# Free-molecular drag on a graphene ribbon moving along its normal

**Conventions.** A flat thin plate has area $A$ on each of its two faces and moves with velocity $V>0$ along its own normal. The gas is at rest, with number density $n$, temperature $T$, molecular mass $m$ and pressure $p=nkT$. I call the leading face "front" and the other "rear". The drag is $F=cV$, directed against the motion, so $c>0$. Forces on the thin edges are left out.

My premises are these:

- Molecules arrive with the Maxwell distribution of the undisturbed gas. No molecule that has left the plate comes back, either through a gas collision or by way of another surface.
- Every molecule that hits a face leaves it at once. With probability $\alpha$, independent of its velocity, it leaves diffusely with the half-Maxwellian flux of temperature $T$ in the plate's frame. Otherwise it reflects specularly.

I use the abbreviations

$$v_0=\sqrt{\frac{2kT}{m}},\qquad S=\frac{V}{v_0},\qquad b=\sqrt{\frac{m}{2\pi kT}}=\frac{1}{\sqrt\pi\,v_0}.$$

## Problem 1: What arrives at each face?

Find the number flux $\Phi$ and the flux of normal momentum $P$ that reach the front and the rear face, for any $S$.

**Solution.** I work in the plate's frame and let $u>0$ be the normal speed towards a face. At the front the distribution is shifted up by $V$:

$$\Phi_+=n\int_0^\infty u\,b\,e^{-m(u-V)^2/2kT}\,du,\qquad P_+=nm\int_0^\infty u^2\,b\,e^{-m(u-V)^2/2kT}\,du .$$

The rear values $\Phi_-$ and $P_-$ follow from $V\to-V$. I set $u=v_0(S+y)$, so that $y$ runs from $-S$ to $\infty$, and need three integrals:

$$\int_{-S}^\infty e^{-y^2}dy=\frac{\sqrt\pi}{2}(1+\operatorname{erf}S),\qquad \int_{-S}^\infty y\,e^{-y^2}dy=\frac{e^{-S^2}}{2},$$

$$\int_{-S}^\infty y^2e^{-y^2}dy=\frac{\sqrt\pi}{4}(1+\operatorname{erf}S)-\frac{S}{2}e^{-S^2}.$$

Expanding $(S+y)$ and $(S+y)^2$ and using $nmv_0^2=2p$ gives

$$\Phi_\pm=\frac{nv_0}{2\sqrt\pi}\left[e^{-S^2}\pm\sqrt\pi\,S\,(1\pm\operatorname{erf}S)\right],$$

$$P_\pm=p\left[\left(\tfrac{1}{2}+S^2\right)(1\pm\operatorname{erf}S)\pm\frac{S}{\sqrt\pi}e^{-S^2}\right].$$

The drag needs the differences between the faces:

$$\Phi_+-\Phi_-=nv_0S=nV,$$

$$P_+-P_-=p\left[(1+2S^2)\operatorname{erf}S+\frac{2S}{\sqrt\pi}e^{-S^2}\right].$$

The first is linear in $V$ at every speed, because the error functions cancel.

## Problem 2: How hard does a departing molecule push?

Find the mean normal momentum that a molecule carries away from the plate after diffuse re-emission, and the corresponding momentum flux for specular reflection.

**Solution.** Diffusely emitted molecules cross the surface with a flux density proportional to $u\,e^{-mu^2/2kT}$. Their mean normal momentum is therefore

$$\bar q=m\,\frac{\int_0^\infty u^2e^{-mu^2/2kT}du}{\int_0^\infty u\,e^{-mu^2/2kT}du}
=m\,\frac{\sqrt\pi\,v_0^3/4}{v_0^2/2}=\sqrt{\frac{\pi mkT}{2}} .$$

Since each arriving molecule leaves again, the recoil pressure of a fully diffuse face is $\bar q\,\Phi_\pm$. A specular molecule keeps its normal speed in the plate's frame, so a fully specular face has recoil pressure $P_\pm$.

At $V=0$ both recoils must equal $p/2$ if the total pressure is to be $p$. They do: $P_\pm=p/2$, and

$$\bar q\,\Phi_\pm=\sqrt{\frac{\pi mkT}{2}}\;n\sqrt{\frac{kT}{2\pi m}}=\frac{nkT}{2}.$$

The two kinds of reflection differ once the plate moves. A specular recoil remembers the arrival speed, while a diffuse recoil responds to the arrival rate alone.

## Problem 3: Assemble the drag

Combine the arriving and departing momentum for partial accommodation. Then find the drag coefficient for slow motion and the first correction in $S$.

**Solution.** The normal pressure on a face is $P_\pm+(1-\alpha)P_\pm+\alpha\,\bar q\,\Phi_\pm$. Front minus rear gives

$$\frac FA=(2-\alpha)(P_+-P_-)+\alpha\,\bar q\,nV .$$

For the diffuse term I use $\bar q\,n=\pi p\,b$, which follows from inserting $p=nkT$ and the definition of $b$. With $Vb=S/\sqrt\pi$ this becomes

$$\frac{F}{pA}=(2-\alpha)\left[(1+2S^2)\operatorname{erf}S+\frac{2S}{\sqrt\pi}e^{-S^2}\right]+\alpha\sqrt\pi\,S .$$

Now I expand the bracket with $\operatorname{erf}S=\frac{2}{\sqrt\pi}(S-S^3/3+\dots)$. Its linear part is $4S/\sqrt\pi$. Its cubic part is

$$\frac{2}{\sqrt\pi}\left(2-\frac{1}{3}-1\right)S^3=\frac{4}{3\sqrt\pi}S^3 .$$

Hence

$$\frac{F}{pA}=\frac{S}{\sqrt\pi}\left[8-(4-\pi)\alpha\right]+\frac{4(2-\alpha)}{3\sqrt\pi}S^3+O(S^5).$$

The linear term, written with $S/\sqrt\pi=Vb$, is the drag law for slow motion:

$$\boxed{\;\frac cA=p\sqrt{\frac{m}{2\pi kT}}\,\left[8-(4-\pi)\alpha\right]\;}$$

Both faces are included, while $A$ is the area of one. The specular limit has the factor $8$ and the diffuse limit $4+\pi$. Since $4-\pi>0$, the drag falls as $\alpha$ rises. Relative to the linear term, the cubic term is

$$\varepsilon=\frac{4(2-\alpha)}{3\,[8-(4-\pi)\alpha]}\,S^2 .$$

The full drag is compared with its linear term as a function of $S$, for fully specular ($\alpha=0$) and fully diffuse ($\alpha=1$) reflection. In both limits the curves start out along their straight lines and rise above them as $S$ grows. The gap is wider for specular reflection.

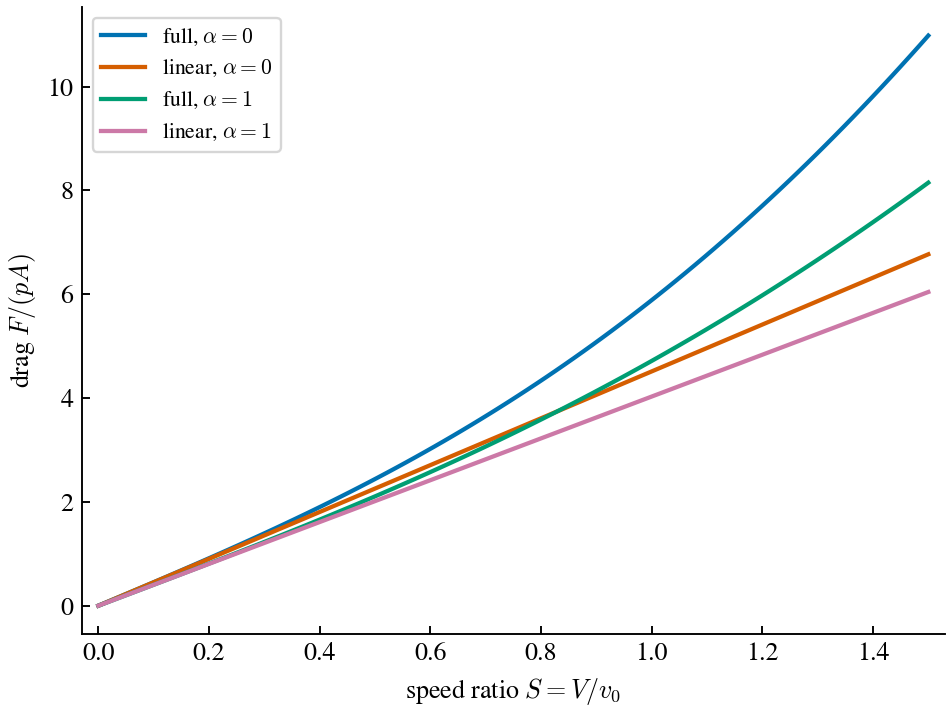

## Problem 4: Recover the same factor from noise

Hold the plate still and compute the spectrum of the random force from molecular impacts. Compare it with the drag through the classical fluctuation–dissipation theorem.

**Solution.** This route uses no moving plate, so it checks the bracket independently. The impacts on an ideal-gas boundary form a Poisson process. For impulses $q$ at total rate $R$, the one-sided force spectral density is

$$S_F=2R\langle q^2\rangle$$

at frequencies far below the inverse duration of an impact. The two faces push in opposite directions. Their mean forces cancel and their spectra add, so

$$R=2n\sqrt{\frac{kT}{2\pi m}}\;A=\frac{2pbA}{m}.$$

Arriving molecules have the flux-weighted second moment

$$\langle (mu)^2\rangle=m^2v_0^2=2mkT,$$

and diffusely departing ones have the same.

- A specular hit delivers $q=2mu$, so $\langle q^2\rangle=8mkT$.
- A diffuse hit delivers $q=m(u_{\rm in}+u_{\rm out})$ with independent speeds, so
$$\langle q^2\rangle=2\cdot 2mkT+2\bar q^{\,2}=(4+\pi)\,mkT .$$

Weighting the two cases with $1-\alpha$ and $\alpha$ gives $\langle q^2\rangle=mkT\,[8-(4-\pi)\alpha]$, and therefore

$$S_F=4kT\cdot A\,p\,b\,[8-(4-\pi)\alpha].$$

The theorem demands $S_F=4kTc$. The coefficient $c$ read off here is the one in the box. The $\pi$ in the diffuse limit has a plain origin in this picture: it is the cross term between the mean arriving and the mean departing momentum.

## Problem 5: Replace the single gas by air

Air contains molecules of different mass. Find the single mass that gives the same drag when all species share one $\alpha$, and compare it with the mean molecular mass.

**Solution.** Under my premises the species act independently, so their drags add. With mole fractions $x_i$ and partial pressures $x_ip$,

$$\frac cA=\frac{p}{\sqrt{2\pi kT}}\,[8-(4-\pi)\alpha]\sum_i x_i\sqrt{m_i}.$$

The boxed law therefore holds with

$$m_*=\Big(\sum_i x_i\sqrt{m_i}\Big)^2 .$$

For two species the shortfall from the mean mass is

$$x_1m_1+x_2m_2-m_*=x_1x_2\left(\sqrt{m_1}-\sqrt{m_2}\right)^2\ge0 .$$

As model air I take N₂ with mass 28.0 amu and O₂ with mass 32.0 amu, with an assumed N₂ mole fraction of 0.8. Then $m_*$ is 28.779 amu, against a mean of 28.800 amu.

## Problem 6: The graphene ribbon in residual air

A suspended graphene ribbon, 8000 nm long and 1000 nm wide, vibrates out of plane in model air at 0.01 Pa and 300 K. Its displacement amplitude is 1 nm. Find the gas-limited quality factor, the ring-down time and the force noise.

**Solution.** I treat the ribbon as a model sheet with an assumed mass per area $\sigma$ of 8 × 10⁻⁷ kg/m², an assumed mode frequency of 10 MHz and an assumed accommodation fraction $\alpha$ of 0.8. No nearby surface returns molecules to it. The slopes are small, so each element moves along its normal, and I apply the steady-speed drag at each instant.

*Are the premises met?* For the gas collisions I use the hard-sphere mean free path

$$\lambda=\frac{kT}{\sqrt2\,\pi d^2p}$$

of a single-species gas with an assumed diameter $d$ of 0.4 nm. It gives 0.583 m, which is 7.28 × 10⁴ times the ribbon's length. For the speed I take the peak velocity $2\pi f_0 a$, with $a$ the displacement amplitude, and the heavier molecule, which has the larger $S$. This gives $S$ = 1.59 × 10⁻⁴ and a relative cubic term $\varepsilon$ of 5.54 × 10⁻⁹. The linear law applies to this model.

*Equation of motion.* The drag on an element depends on that element's velocity alone. With $\gamma=c/A$ and a self-adjoint stiffness operator $K$, the displacement $w$ obeys

$$\sigma\,\partial_t^2w+\gamma\,\partial_tw+Kw=0 .$$

For a mode shape $\phi$ with $K\phi=\sigma\omega_0^2\phi$, the amplitude $\eta(t)$ satisfies

$$\ddot\eta+\frac{\gamma}{\sigma}\dot\eta+\omega_0^2\eta=0 .$$

I define $Q$ as $\omega_0$ times the stored energy divided by the mean dissipated power. At vibration amplitude $\eta_0$ these are proportional to $\sigma\omega_0^2\eta_0^2/2$ and $\gamma\omega_0^2\eta_0^2/2$, with the same factor $\int\phi^2dA$. It cancels:

$$Q=\frac{\sigma\omega_0}{\gamma},\qquad \tau=\frac{\sigma}{\gamma}.$$

Here $\tau$ is the decay time of the energy envelope, since the amplitude decays as $e^{-\gamma t/2\sigma}$. Neither the ribbon's width nor its length enters at fixed $\omega_0$.

*Numbers.* I put $m_*$ into the boxed law and add the two limits of $\alpha$ to see how much the assumed value matters:

| $\alpha$ | $\gamma$ in kg/(m² s) | $Q$ | $\tau$ in ms |
|---|---|---|---|
| 0 | 1.08 × 10⁻⁴ | 4.64 × 10⁵ | 7.38 |
| 0.8 | 9.91 × 10⁻⁵ | 5.07 × 10⁵ | 8.07 |
| 1 | 9.68 × 10⁻⁵ | 5.19 × 10⁵ | 8.27 |

From fully specular to fully diffuse reflection, $Q$ rises by the factor $8/(4+\pi)$ = 1.12. Within this model, an unknown $\alpha$ can therefore shift the gas-limited $Q$ by no more than this factor. Since $\gamma\propto p$, halving the pressure doubles $Q$ at fixed temperature and composition.

*Force noise.* The net normal force on the whole ribbon, held still, has $S_F=4kT\gamma A$, with $A$ the product of length and width. In a bandwidth of 1 Hz its rms value is 3.62 × 10⁻¹⁸ N at the assumed $\alpha$. The sum over N₂ and O₂ impacts from Problem 4 gives the same value.

For this model ribbon, the residual air thus sets a quality factor of 5.07 × 10⁵ and an energy ring-down time of 8.07 ms.